Appendix A. Quadratic error of an approximate decoupling matrix, and the cost of local decoupling

A.1 Premises and notation

An electron of mass m moves in a static potential energy V(r), with no vector potential. Energies are measured from the rest energy mc². With σ the Pauli matrices and p the momentum operator, the Dirac equation for the large and small components ψ_L and ψ_S is

V(r) ψ_L + c σ·p ψ_S = E ψ_L,
c σ·p ψ_L + [V(r) − 2mc²] ψ_S = E ψ_S.   (A1)

Expand ψ_L in N linearly independent two-component functions χ_1, …, χ_N, with coefficient column a. Expand ψ_S in the functions σ·p χ_i/(2mc), with coefficient column b (restricted kinetic balance). Let S, T, V and W be the N × N matrices of 1, p²/(2m), V(r) and σ·p V(r) σ·p between the χ_i, all taken to be finite. Since (σ·p)² = p², projection of (A1) on the two sets of functions gives

V a + T b = E S a,
T a + Q b = E K b,   (A2)

with K = T/(2mc²) and Q = W/(4m²c²) − T. Here K is the overlap matrix of the small-component functions, and Q is the matrix of V(r) − 2mc² between them. Both S and K are positive definite.

Write φ = (a; b) for a stacked above b, and abbreviate (A2) as Dφ = EMφ. The matrix D is Hermitian, and the metric M is block diagonal with blocks S and K. A dagger denotes the Hermitian conjugate, |v| the Euclidean length of a column, and ‖ψ‖ the norm of a function. The Rayleigh quotient of φ is φ†Dφ/φ†Mφ.

Two premises are used.

P1. V(r) ≤ 0 everywhere, as for the attraction of nuclei.

P2. N of the 2N eigenvalues of (A2), counted with multiplicity, lie above −2mc².

The main tool is the Courant–Fischer theorem. For a Hermitian matrix with a positive definite metric, the k-th lowest eigenvalue is the minimum, over all k-dimensional subspaces, of the largest Rayleigh quotient in the subspace.

By P1, b†Qb ≤ −2mc² b†Kb. The quotient is therefore at most −2mc² on the N-dimensional subspace of columns (0; b), and the theorem places at least N eigenvalues at or below −2mc². With P2, the spectrum splits into a negative branch ε_μ and an electronic branch E_k:

ε_1 ≤ … ≤ ε_N ≤ −2mc² < E_1 ≤ … ≤ E_N.   (A3)

Choose the eigenvectors orthonormal in M. Collect the electronic ones as the columns of U₊ = (A; B) and the others as the columns of U₋ = (A₋; B₋), where A, B, A₋ and B₋ are N × N matrices. With Λ and Λ₋ the diagonal matrices of the E_k and the ε_μ,

U₊†MU₊ = U₋†MU₋ = 1,   U₋†MU₊ = 0,
U₊†DU₊ = Λ,   U₋†DU₋ = Λ₋,   U₋†DU₊ = 0.   (A4)

A.2 The matrices X and R

Suppose that Av = 0 for some nonzero column v. Then U₊v = (0; Bv) has a quotient of at most −2mc², whereas (A4) gives it the quotient v†Λv/v†v ≥ E_1. This contradicts (A3). Hence A is invertible, and the matrix

X = BA⁻¹   (A5)

gives b = Xa for every electronic solution.

For any N × N matrix X′, insertion of φ = (a; X′a) into φ†Dφ and φ†Mφ gives a†L′a and a†S̃′a, where

L′ = V + TX′ + X′†T + X′†QX′,
S̃′ = S + X′†KX′.   (A6)

The metric S̃′ is positive definite because S and K are. Let L and S̃ denote these matrices for X′ = X. Since (1; X)A = U₊, equation (A4) gives A†LA = Λ and A†S̃A = 1. The N-dimensional problem La = ES̃a thus has the N electronic eigenvalues of (A2).

The metric S is restored by the renormalisation matrix

R = S^(−1/2) Ω^(−1/2) S^(1/2),   Ω = S^(−1/2) S̃ S^(−1/2),   (A7)

where positive definite roots are meant. Multiplying out gives R†S̃R = S^(1/2) Ω^(−1/2) Ω Ω^(−1/2) S^(1/2) = S. With a = Rf the problem becomes

h f = E S f,   h = R†LR.   (A8)

The matrix h is the exact two-component Hamiltonian, in the sense just proved: it reproduces the electronic eigenvalues of (A2) in the given basis.

A.3 The Rayleigh quotient at fixed large component

Let X′ = X + δX be used consistently, that is, in both matrices of (A6). Take a normalised electronic solution φ = (a; Xa) with eigenvalue E, and keep a fixed. The trial column is φ + d, with d = (0; δX a). Its small component differs from ψ_S by the function δψ_S whose coefficients are δX a.

The matrix D − EM is Hermitian and annihilates φ, so every term containing φ drops out of (φ + d)†(D − EM)(φ + d). What remains is

a†(L′ − ES̃′)a = d†(D − EM)d = (δX a)†(Q − EK)(δX a).   (A9)

Divide by the norm ν = a†S̃′a, and use the meaning of Q and K:

a†L′a/a†S̃′a − E = ⟨δψ_S| V(r) − 2mc² − E |δψ_S⟩/ν,   (A10)

ν = 1 + 2 Re⟨ψ_S|δψ_S⟩ + ‖δψ_S‖².

This identity holds for δX of any size, and its numerator has no term linear in δX. By P1 the numerator is at most −(E + 2mc²)‖δψ_S‖². By (A3) it is then negative unless δψ_S vanishes.

A.4 The eigenvalues

The eigenvalues E′_1 ≤ … ≤ E′_N of L′a = E′S̃′a differ from the quotients (A10), because the column a adjusts to δX. To include this adjustment, expand the change of all electronic solutions in the complete set of eigenvectors:

(0; δX A) = U₊Z + U₋Y,
Z = B†K δX A,   Y = B₋†K δX A.   (A11)

The coefficients follow on multiplying from the left by U₊†M and U₋†M and using (A4). Taking the scalar products of the first line with itself in the metric M gives

Z†Z + Y†Y = A†δX†K δX A.   (A12)

Define η ≥ 0 by letting η² be the largest eigenvalue of this matrix. Thus η is the largest value of ‖δψ_S‖ produced in any normalised combination of electronic solutions. A third premise limits the size of δX.

P3. η < 1.

By (A12), |Zv| ≤ η|v|, so 1 + Z is invertible under P3. The trial space is spanned by the columns of

(1; X′)A = U₊(1 + Z) + U₋Y.

Multiplication from the right by (1 + Z)⁻¹ changes the basis of this space and leaves the eigenvalues E′_k unchanged. The new basis is U₊ + U₋G, with G = Y(1 + Z)⁻¹. By (A4), the approximate problem in this basis reads

(Λ + G†Λ₋G) u = E′ (1 + G†G) u.   (A13)

The error now enters through terms quadratic in G. For a column u, define

e = u†Λu/|u|²,
ε̄ = (Gu)†Λ₋(Gu)/|Gu|²,
w = |Gu|²/(|u|² + |Gu|²).

The number e is a mean of electronic eigenvalues, ε̄ is a mean of negative-branch eigenvalues, and w is the weight of the negative branch in the trial function. If Gu = 0, then w = 0 and ε̄ may be set equal to ε_1. The Rayleigh quotient of (A13) is

ρ = (1 − w)e + wε̄ = e − w(e − ε̄).

To bound w, scale u so that u = (1 + Z)v with |v| = 1, and put z = |Zv|. Then Gu = Yv. The triangle inequality gives |u| ≥ 1 − z, and (A12) gives |Gu|² ≤ η² − z². The identity

η²(1 − z)² − (1 − η²)(η² − z²) = (η² − z)² ≥ 0

then yields (1 − η²)|Gu|² ≤ η²|u|², which is the statement w ≤ η². Since ε_1 ≤ ε̄ < e by (A3),

(1 − η²)e + η²ε_1 ≤ ρ ≤ e.

Both bounds are increasing functions of e, which is the Rayleigh quotient of Λ. Taking the maximum over a k-dimensional subspace and then the minimum over subspaces therefore replaces e by E_k in the bounds and ρ by E′_k between them. The result is

0 ≤ E_k − E′_k ≤ η²(E_k − ε_1),   k = 1, …, N.   (A14)

Under P1–P3, no electronic eigenvalue is raised by a consistently used δX, and each error is bounded by a quantity quadratic in δX. The proof covers degenerate levels.

The leading term follows by letting η tend to zero at fixed basis and potential. For a level E of Λ, put E′ = E + δE in (A13):

[Λ − E + G†(Λ₋ − E)G] u = δE (1 + G†G) u.

By (A14), δE is of order η², so δE G†G is of order η⁴. Furthermore G = Y + O(η²). First-order perturbation theory in the term G†(Λ₋ − E)G then gives the shifts, up to O(η³), as the eigenvalues of Y†(Λ₋ − E)Y restricted to the states of the level. Choose the eigenvectors within a degenerate level so that this restricted matrix is diagonal. Then

E′_k − E_k = −Σ_μ (E_k − ε_μ)|Y_μk|² + O(η³).   (A15)

To connect this with (A10), let d_k be the k-th column of (A11) and δψ_S the corresponding function. Equation (A4) gives

d_k†(D − E_k M)d_k = Σ_j (E_j − E_k)|Z_jk|² + Σ_μ (ε_μ − E_k)|Y_μk|².

The left side is the numerator of (A10), and the last sum is the leading term of (A15). Therefore

E′_k − E_k = ⟨δψ_S| V(r) − 2mc² − E_k |δψ_S⟩ − Σ_j (E_j − E_k)|Z_jk|² + O(η³).   (A16)

The sum over j is the effect of the adjustment of a, and it too is of second order. It removes the contribution of the part of d_k that lies within the electronic branch.

For δψ_S ≠ 0, let V̄ be the mean of V(r) in δψ_S. Factoring out the rest-energy term gives

E′_k − E_k = −2mc² ‖δψ_S‖² (1 + θ) + O(η³),   (A17)

θ = [E_k − V̄ + Σ_j (E_j − E_k)|Z_jk|²/‖δψ_S‖²]/(2mc²).

Under the condition |θ| ≪ 1, the leading error is −2mc² ‖δψ_S‖².

A.5 First-order errors from a mismatched metric

The cancellation in (A9) requires the same X′ in both matrices. Suppose that L′ is combined with the unperturbed S̃. Equation (A9) gives a†L′a = Eν + O(η²), while a†S̃a = 1. Hence

a†L′a/a†S̃a − E = 2E Re⟨ψ_S|δψ_S⟩ + O(η²),   (A18)

which contains a term linear in δX.

An approximate renormalisation matrix is analysed in the same way. For any invertible R′, define

h′ = R′†L′R′,   S′ = R′†S̃′R′.   (A19)

The problem h′f = E′S′f is L′a = E′S̃′a in the variables a = R′f. Its eigenvalues do not depend on R′, and they obey (A14)–(A17).

Now let h′ be diagonalised with the metric S in place of S′, and call the eigenvalues E″. Put Δ = S′ − S and normalise f by f†S′f = 1. The quotient of f becomes E′/(1 − f†Δf). First-order perturbation theory, with the vectors of a degenerate level chosen to diagonalise Δ, gives

E″ − E′ = E′ f†Δf + O(Δ²).   (A20)

This error is linear in Δ, and the premises do not fix its sign. It vanishes if R′ is built from S̃′ by (A7), since then Δ = 0. For any other R′, the bound (A14) is preserved by keeping the metric S′.

A.6 Atom-block X and R

Let the basis be divided among n atoms, with N_I functions on atom I and N = Σ_I N_I. Each of S, T, V and W then consists of blocks labelled by pairs of atoms I, J. The diagonal blocks of atom I define a problem of the form (A2), of dimension 2N_I. It inherits P1, and P2 is assumed for it. Equations (A5)–(A7) applied to this problem give matrices X_I and R_I.

Local decoupling takes X′ and R′ to be block diagonal, with blocks X_I and R_I. Equations (A6) and (A19) become

L′_IJ = V_IJ + T_IJ X_J + X_I† T_IJ + X_I† Q_IJ X_J,
S̃′_IJ = S_IJ + X_I† K_IJ X_J,
h′_IJ = R_I† L′_IJ R_J,   S′_IJ = R_I† S̃′_IJ R_J.   (A21)

One and the same X′ appears in both matrices. Hence (A14) applies to the eigenvalues of h′ with metric S′ whenever δX = X′ − X satisfies P3.

To relate the error to the coupling between atoms, write D = D₀ + λD₁ and M = M₀ + λM₁. Here D₀ and M₀ hold the elements between functions on the same atom, and D₁ and M₁ hold the rest. The parameter λ counts orders in the interatomic coupling, and λ = 1 is the actual system.

Collect the atomic solutions, which are the eigenvectors at λ = 0, in U₊⁰ and U₋⁰. Let Λ₋⁰ be the diagonal matrix of their negative-branch eigenvalues ε_μ⁰. The columns of U₊⁰ span the same space as those of (1; X′). The local problem is therefore (A2) restricted to U₊⁰, and it retains every interatomic coupling within that space. It omits the coupling

C(E) = U₋⁰†(D − EM)U₊⁰ = λ U₋⁰†(D₁ − EM₁)U₊⁰,   (A22)

where the second form follows from (A4) for the atomic problems. With φ = U₊⁰u + U₋⁰u₋, the full problem is

[U₊⁰†(D − EM)U₊⁰] u + C†u₋ = 0,
[U₋⁰†(EM − D)U₋⁰] u₋ = C u.

The second bracket equals E − Λ₋⁰ + O(λ). By (A3) it is invertible for small λ when E is near an electronic level E⁰ of the atomic problems. Elimination of u₋ adds the term C†(E − Λ₋⁰)⁻¹C + O(λ³) to the first bracket, which is the matrix of the local problem.

To second order in λ, this term raises the sum of the eigenvalues emerging from E⁰ by its trace over the states of that level. With k running over those states,

Σ_k (E′_k − E_k) = −Σ_k Σ_μ |C_μk(E⁰)|²/(E⁰ − ε_μ⁰) + O(λ³).   (A23)

No term on the left is positive, by (A14), so the magnitude of the right side bounds each separate error to this order. The error of atom-block X is thus quadratic in the coupling between the electronic branch of one atom and the negative branch of another. Each energy denominator is at least E⁰ + 2mc².

For atom-block R, the atomic relation R_I†S̃′_II R_I = S_II makes the diagonal blocks of Δ vanish. The other blocks are

Δ_IJ = R_I†(S_IJ + X_I†K_IJ X_J)R_J − S_IJ,

and they are linear in λ. By (A20), replacing S′ by S can then cause an error of first order in λ in a state spread over several atoms. The count below includes the construction of S′, so that the quadratic bound holds.

A.7 Operation count

One operation is a complex multiplication followed by an addition. The count starts from given S, T, V and W and keeps the terms cubic in the matrix dimensions. Products make no use of Hermitian symmetry or of zeros other than those of X′ and R′. The cost model has three rules.

(i) A product of two dense N × N matrices takes N³ operations. If one factor is block diagonal, the block I, J of the product takes N_I N_J² or N_I² N_J operations, according to the side on which that factor stands. Either sum over I and J equals N Σ_I N_I².

(ii) Solving XA = B by Gaussian elimination takes N³/3 operations for the factorisation and N³ for the N substitutions, or 4N³/3 in all.

(iii) A Hermitian eigenproblem with all its eigenvectors, with or without a metric, takes κ times the cube of its dimension. The coefficient κ is an assumed parameter of the model.

In the full construction, X requires one eigenproblem of dimension 2N and one elimination, or (8κ + 4/3)N³ operations. Given S̃, the matrix R requires the eigenproblems of S and Ω and seven products: two for S^(1/2) and S^(−1/2), two for Ω, one for Ω^(−1/2) and two for R itself. Together X and R take βN³ operations, with

β = 10κ + 25/3.

The assembly of L and S̃ takes the four products TX, QX, X†(QX) and X†(TX), because X†T is the conjugate of TX and K is a multiple of T. Two more products give h. The total is

F_full = (β + 6)N³.   (A24)

In the local construction, X_I and R_I take βN_I³ operations for atom I. The same six products give L′, S̃′ and h′, and two more give S′. Each of these eight products has one block-diagonal factor, so

F_loc = β Σ_I N_I³ + 8N Σ_I N_I².   (A25)

For n atoms with equal N_I, the two terms are βnN_I³ and 8n²N_I³. They are equal at n = β/8, and the block products dominate for larger n. The ratio of the costs is independent of N_I:

F_full/F_loc = (β + 6)n²/(β + 8n).   (A26)

At fixed N_I, the cost of constructing the Hamiltonian grows as n² in place of n³. A subsequent dense diagonalisation of h or h′ adds κN³ operations to either route.

A.8 Numerical illustration: Ag₁₃

Consider a cluster of n = 13 silver atoms, with an assumed basis of N_I = 200 two-component functions per atom and an assumed coefficient κ = 10. The counts are those of this cost model, with each atomic problem solved separately. The dimension is N = 2600, and β = 108.3.

Equations (A24) and (A25) give the following numbers of operations.

Full construction, X and R: 1.90 × 10¹²
Full construction, six dense products: 1.05 × 10¹¹
Full construction, total: 2.01 × 10¹²

Local construction, all X_I and R_I: 1.13 × 10¹⁰
Local construction, eight block products: 1.08 × 10¹⁰
Local construction, total: 2.21 × 10¹⁰

The work for X and R falls by the factor n² = 169, and the work for each product by the factor n = 13. The cluster lies just below the crossover β/8 = 13.5, and the block products make up 49 percent of the local cost. The construction as a whole is cheaper by the factor 91, in agreement with (A26).

One dense diagonalisation of the two-component Hamiltonian adds 1.76 × 10¹¹ operations. Including it, the totals are 2.19 × 10¹² and 1.98 × 10¹¹ operations, and their ratio is 11.0.

How does the saving change with the size of the cluster? The figure shows the counts (A24) and (A25), the two terms of (A25) and one dense diagonalisation against n, at fixed N_I = 200 and κ = 10; the local cost turns from linear to quadratic growth around n = β/8 = 13.5. The diagonalisation grows as n³, like the full construction, and dominates the local route for all but the smallest clusters, so the ratio of the totals that include it levels off at (β + 6 + κ)/κ = 12.4.

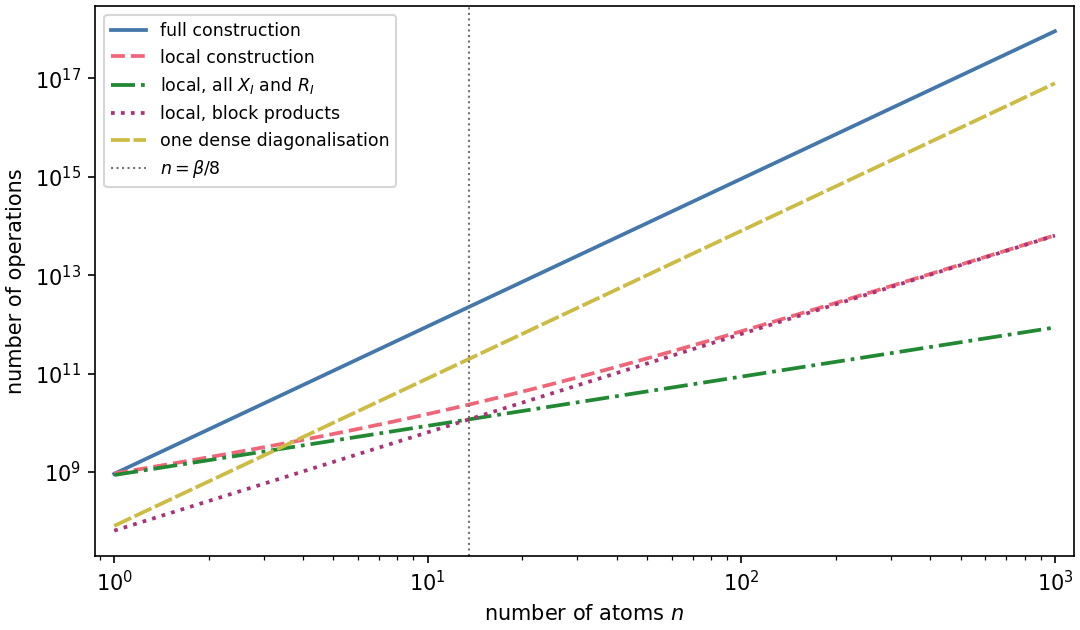

The accuracy required of the atom-block X follows from (A17), with the metric S′ retained and under the condition |θ| ≪ 1. Since 2mc² = 1.02 × 10⁶ eV, a tolerance of 1 meV on a one-electron level of the cluster admits, at leading order, a small-component error ‖δψ_S‖ of up to 3.1 × 10⁻⁵. At that value the level lies too low by the tolerance, and halving ‖δψ_S‖ reduces the error to one quarter.